# Mean number of conducting channels in a carbon shell of random chirality

**Result.** A shell of diameter $d$ at temperature $T$, undoped, with carrier velocity $v_F$ at its cone points and with random chirality, carries on average

$$\bar N=\frac23+\frac83\sum_{\ell=1}^{\infty}\frac{1}{e^{\ell\varepsilon}+1},\qquad \varepsilon=\frac{2\hbar v_F}{3\,d\,kT}$$

spin-degenerate channels. Its two limits are

$$\bar N\to\frac23\quad(\varepsilon\to\infty),\qquad \bar N\to L=\frac{4\ln 2\;kT\,d}{\hbar v_F}\quad(\varepsilon\to0).$$

The first is the limit of small diameter at fixed temperature. The second is the limit in which $kT$ greatly exceeds the subband spacing $2\hbar v_F/d=3\varepsilon kT$.

**Conventions and premises.**

- One channel is one propagating mode with both spins. It contributes $2e^2/h$ to the conductance when it is fully transmitted.
- The shell is a rolled honeycomb sheet with one orbital per site, nearest-neighbour hopping $t$ and zero site energy. Rolling imposes periodicity and leaves the hopping unchanged. Shells are uncoupled.
- The sheet's bands are replaced by their cones, the leading order in the distance from the cone points.
- Energies are measured from the neutrality point, and the chemical potential is zero.
- Random chirality means that the three residues of $n-m$ modulo 3, with $(n,m)$ the chiral indices, have probability 1/3 each, independently of $d$.

The problems below build the result in order. Each solution states its answer first and then proves it.

## Problem 1. Subband edges of a rolled sheet

Let the lattice vectors be $\mathbf a_{1,2}=a\,(\sqrt3/2,\pm1/2)$, and let the circumference vector be $\mathbf C=n\mathbf a_1+m\mathbf a_2$ with $|\mathbf C|=\pi d$. Find the subbands of the shell.

### Solution

**Answer.** Write $n-m=3r+\nu$ with $r$ an integer and $\nu\in\{0,1,-1\}$. There are two valleys. In the first, the subbands are

$$E=\pm\sqrt{(\hbar v_Fk)^2+\Delta_j^2},\qquad \Delta_j=\frac{2\hbar v_F}{d}\left|j-\frac{\nu}{3}\right|,\qquad j\in\mathbb Z,$$

where $k$ is the wave number along the axis, measured from the cone point, and $\hbar v_F=\sqrt3\,ta/2$. The second valley has $\nu$ replaced by $-\nu$, which gives the same set of edges.

**Proof.** Each site has three neighbours on the other sublattice. With a suitable choice of phase, their hopping terms add up to $t$ times

$$F(\mathbf k)=1+e^{-i\mathbf k\cdot\mathbf a_1}+e^{-i\mathbf k\cdot\mathbf a_2},$$

up to an overall sign, and the energies are $E=\pm t|F|$. Three complex numbers of unit modulus add to zero when their phases differ by $2\pi/3$. Hence $F=0$ at two inequivalent points:

- $\mathbf K$, where $\mathbf K\cdot\mathbf a_1=2\pi/3$ and $\mathbf K\cdot\mathbf a_2=-2\pi/3$;
- $\mathbf K'=-\mathbf K$.

These are the two valleys.

Put $\mathbf k=\mathbf K+\mathbf q$, and let $x=\mathbf q\cdot\mathbf a_1$ and $y=\mathbf q\cdot\mathbf a_2$. From

$$|F|^2=3+2\cos(\mathbf k\cdot\mathbf a_1)+2\cos(\mathbf k\cdot\mathbf a_2)+2\cos(\mathbf k\cdot(\mathbf a_1-\mathbf a_2))$$

the second-order term in $\mathbf q$ is

$$|F|^2\simeq x^2+y^2-xy=\tfrac34a^2|\mathbf q|^2 .$$

Thus $E=\pm\hbar v_F|\mathbf q|$ with $\hbar v_F=\sqrt3\,ta/2$.

A Bloch state acquires the factor $e^{i\mathbf k\cdot\mathbf C}$ on one turn around the shell, and this factor must equal 1. Since $\mathbf K\cdot\mathbf C=2\pi(n-m)/3$, the component $q_c$ of $\mathbf q$ along the circumference satisfies

$$\frac{2\pi(n-m)}{3}+\pi d\,q_c=2\pi j',\qquad j'\in\mathbb Z.$$

With $j=j'-r$ this becomes $q_c=(2/d)(j-\nu/3)$. Inserting $|\mathbf q|^2=k^2+q_c^2$ gives the stated subbands. At $\mathbf K'$ the phase $\mathbf K'\cdot\mathbf C$ has the opposite sign, so $\nu$ changes sign. The substitution $j\to-j$ then shows that the edges coincide.

For $\nu=0$ the subband $j=0$ has $\Delta_0=0$, and the shell is metallic. For $\nu=\pm1$ the lowest edge is $2\hbar v_F/(3d)=\varepsilon kT$, and the shell is semiconducting with gap $2\varepsilon kT$.

## Problem 2. Thermal number of channels for a given chirality

Find the number of channels $N_\nu$ of a neutral shell at temperature $T$.

### Solution

**Answer.** With $g(u)=1/(e^u+1)$,

$$N_\nu=4\sum_{j\in\mathbb Z}g\!\left(3\varepsilon\left|j-\frac\nu3\right|\right).$$

**Proof.** Let $M(E)$ be the number of modes, each counted with both spins, that travel in the positive direction at energy $E$. With perfect transmission, the Landauer formula for a small voltage gives the conductance $(2e^2/h)N_\nu$ with

$$N_\nu=\int_{-\infty}^{\infty}M(E)\left(-\frac{\partial f}{\partial E}\right)dE,\qquad f(E)=\frac{1}{e^{E/kT}+1}.$$

Consider one index $j$ in one valley. If $\Delta_j>0$, an energy with $|E|>\Delta_j$ is met at two opposite values of $k$. The group velocities there are opposite, so one mode travels forward. For $|E|<\Delta_j$ there is none. If $\Delta_j=0$, the subbands are the two lines $E=\pm\hbar v_Fk$, and one of them travels forward at every energy. In both cases the contribution to $M(E)$ is the step function $\Theta(|E|-\Delta_j)$, apart from isolated energies that do not affect the integral.

The electron side of this step contributes

$$\int_{\Delta_j}^{\infty}\left(-\frac{\partial f}{\partial E}\right)dE=f(\Delta_j)=g(\Delta_j/kT).$$

The function $-\partial f/\partial E$ is even in $E$, so the hole side contributes the same amount. One index in one valley therefore counts as $2g(\Delta_j/kT)$. The two valleys have the same edges and double the sum. Finally $\Delta_j/kT=3\varepsilon|j-\nu/3|$.

In a metallic shell the term $j=0$ alone gives $4g(0)=2$, which is one channel from each valley.

## Problem 3. Average over chirality

Average $N_\nu$ over the three equally probable residues.

### Solution

**Answer.**

$$\bar N=\frac43\sum_{\ell\in\mathbb Z}g(|\ell|\varepsilon)=\frac23+\frac83\sum_{\ell=1}^\infty\frac1{e^{\ell\varepsilon}+1}.$$

**Proof.** Each residue has probability 1/3, so

$$\bar N=\frac13\sum_{\nu=0,\pm1}N_\nu=\frac43\sum_{\nu=0,\pm1}\;\sum_{j\in\mathbb Z}g(\varepsilon|3j-\nu|).$$

Every integer $\ell$ can be written in one and only one way as $3j-\nu$ with $\nu\in\{0,1,-1\}$. The double sum is therefore a single sum over all integers $\ell$. Its term $\ell=0$ is $g(0)=1/2$ and contributes 2/3. The terms $\ell$ and $-\ell$ are equal, which produces the factor 8/3.

The same step applied to the mode count before thermal averaging gives

$$\bar M(E)=\frac23\left(1+2\left\lfloor\frac{|E|}{\varepsilon kT}\right\rfloor\right)$$

apart from the step energies. As a function of $|E|$, the averaged mode count is a staircase whose steps have the width $\varepsilon kT$, one third of the subband spacing.

## Problem 4. The narrow shell

Show that $\bar N$ tends to 2/3 when the diameter tends to zero at fixed $T$ and $v_F$, and bound the difference.

### Solution

**Answer.**

$$0<\bar N-\frac23<\frac{8}{3}\,\frac{1}{e^{\varepsilon}-1}.$$

**Proof.** Every term of the sum for $\bar N-2/3$ is positive, which gives the lower bound. Since $1/(e^{\ell\varepsilon}+1)<e^{-\ell\varepsilon}$, the sum is smaller than the geometric series

$$\sum_{\ell=1}^{\infty}e^{-\ell\varepsilon}=\frac1{e^\varepsilon-1},$$

which gives the upper bound. As $d\to0$, $\varepsilon$ grows as $1/d$ and the bound vanishes.

The limit is an average over two kinds of shell: one third of the shells have two channels, and two thirds have none. No single shell has 2/3 of a channel in this limit.

## Problem 5. The wide or hot shell

Show that $\bar N$ approaches $L=4\ln2\,kTd/(\hbar v_F)$ when $kT$ greatly exceeds the subband spacing, and bound the difference.

### Solution

**Answer.**

$$0<\bar N-L\le\frac{\varepsilon}{12}=\frac{\hbar v_F}{18\,d\,kT}.$$

**Proof.** Compare the sum with an integral by the trapezoidal rule of step $\varepsilon$. Let $X$ be the excess of the trapezoids over the area under $g$:

$$X=\varepsilon\left[\frac{g(0)}2+\sum_{\ell=1}^\infty g(\ell\varepsilon)\right]-\int_0^\infty g(u)\,du .$$

The integral is $\left[-\ln(1+e^{-u})\right]_0^\infty=\ln2$. The square bracket equals $3\bar N/8$, by Problem 3. Hence

$$\bar N=\frac{8}{3\varepsilon}(\ln2+X),\qquad \frac{8\ln2}{3\varepsilon}=\frac{4\ln2\,kTd}{\hbar v_F}=L .$$

It remains to bound $X$. The second derivative

$$g''(u)=\frac{e^u(e^u-1)}{(e^u+1)^3}$$

is positive for $u>0$, so $g$ is strictly convex there. Each chord lies above the curve, and $X>0$.

For the upper bound, take one interval of width $\varepsilon$. Let the slope of $g$ be $p$ at its left end and $q$ at its right end, and let the chord have slope $s$. Put $\alpha=s-p$ and $\beta=q-s$, both positive by convexity. The curve lies above its two end tangents, so the area between chord and curve is at most that of the triangle formed by the chord and the tangents. The tangents meet at a vertical distance $\varepsilon\alpha\beta/(\alpha+\beta)$ below the chord. The triangle therefore has area

$$\frac{\varepsilon^2}{2}\,\frac{\alpha\beta}{\alpha+\beta}\le\frac{\varepsilon^2}{8}(\alpha+\beta)=\frac{\varepsilon^2}{8}(q-p).$$

The inequality follows from $(\alpha-\beta)^2\ge0$. Summed over all intervals, the slope differences telescope to $g'(\infty)-g'(0)=1/4$. Thus $X\le\varepsilon^2/32$, and multiplication by $8/(3\varepsilon)$ gives the stated bound. It vanishes as $\varepsilon\to0$.

## Problem 6. Where the two limiting laws cross

Find the diameter $d_\times$ at which $L=2/3$, and the value of $\bar N$ there.

### Solution

**Answer.**

$$d_\times=\frac{\hbar v_F}{6\ln2\;kT},\qquad \bar N(d_\times)=\frac23+\frac83\sum_{\ell=1}^\infty\frac1{16^\ell+1}.$$

The second expression equals 0.8346 and depends on neither $T$ nor $v_F$.

**Proof.** Setting $4\ln2\,kTd/(\hbar v_F)=2/3$ gives $d_\times$. At this diameter $\varepsilon=2\hbar v_F/(3d_\times kT)=4\ln2$, so $e^\varepsilon=16$. Inserting this into the sum gives the stated value.

Every term $1/(e^{\ell\varepsilon}+1)$ grows when $\varepsilon$ falls, so $\bar N$ increases with $d$. For every diameter up to $d_\times$, the mean therefore lies between 2/3 and 0.8346.

## Problem 7. An inner shell of diameter 5 nm at 300 K

Apply the result to a neutral inner shell of diameter 5 nm at 300 K. Take the model's carrier velocity as an assumed parameter, $v_F=$ 10⁶ m/s.

### Solution

**Answer.** The mean number of channels is $\bar N=$ 0.756. It is an average over metallic shells with 2.00 channels and semiconducting shells with 0.134 channels. These numbers belong to the model with the assumed velocity.

**Calculation.** The thermal energy is $kT=$ 25.9 meV and the subband spacing is $2\hbar v_F/d=$ 263 meV. The spacing exceeds $kT$, so the condition for the law $L$ is not met. The parameter of the sum is

$$\varepsilon=\frac{2\hbar v_F}{3\,d\,kT},$$

with the value 3.39. The first two terms of the sum are

- $\ell=1$: 0.0325;
- $\ell=2$: 0.00112.

By the geometric bound of Problem 4, started at $\ell=3$, all further terms together are smaller than $e^{-3\varepsilon}/(1-e^{-\varepsilon})=$ 3.9 × 10⁻⁵. Multiplying the complete sum by 8/3 and adding 2/3 gives $\bar N=$ 0.756.

The separate classes follow from Problem 2 with $\nu=0$ and $\nu=\pm1$. Their weighted mean $(N_0+2N_1)/3$ reproduces $\bar N$. The thermal contribution above 2/3 is 11.9 percent of the mean.

The crossing diameter at this temperature is $d_\times=$ 6.12 nm. The shell is narrower than this, so 2/3 is the larger of the two limiting laws and the closer one to $\bar N$. The bounds of Problems 4 and 5 confine the mean from above to 0.759 and 0.827, respectively.

The same formulas, temperature and assumed velocity give the following comparison with a narrower and a wider model shell.

| Diameter (nm) | $\varepsilon$ | $\bar N$ | $L$ |
|---|---|---|---|
| 1 | 17.0 | 0.667 | 0.109 |
| 5 | 3.39 | 0.756 | 0.544 |
| 100 | 0.170 | 10.90 | 10.89 |

The first row lies near the limit 2/3 and the last near the law $L$. For the shell of diameter 5 nm, the mean lies above both laws, and the sum supplies its value.

The full sum $\bar N$ is compared with its two limiting laws, 2/3 and $L$, as a function of the diameter, at $T=$ 300 K and with the assumed velocity $v_F=$ 10⁶ m/s. The mean leaves the value 2/3 smoothly and approaches $L$ from above. Its distance from the larger of the two laws is greatest where they cross, at $d_\times=$ 6.12 nm.

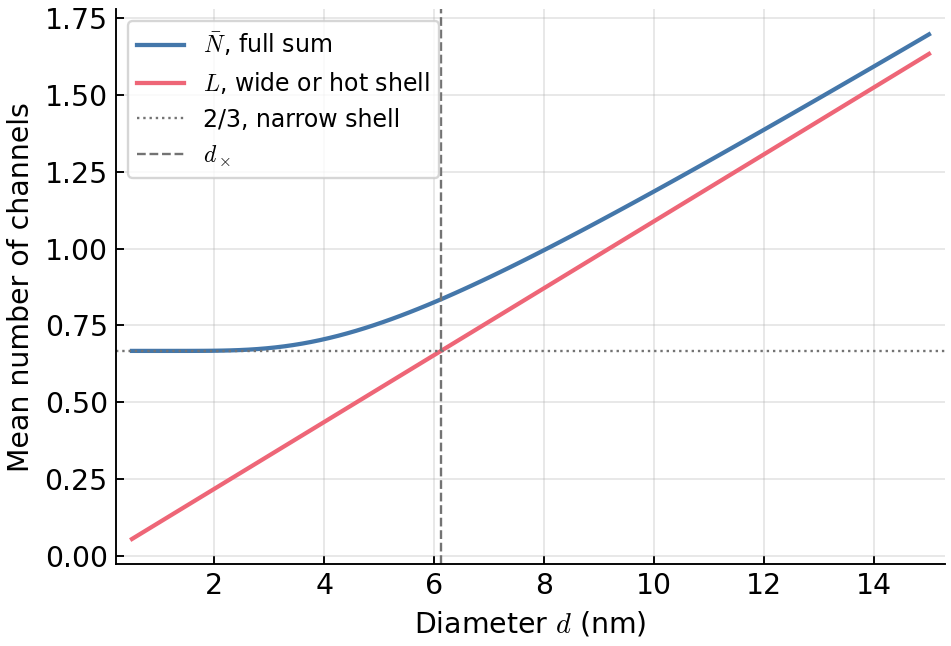

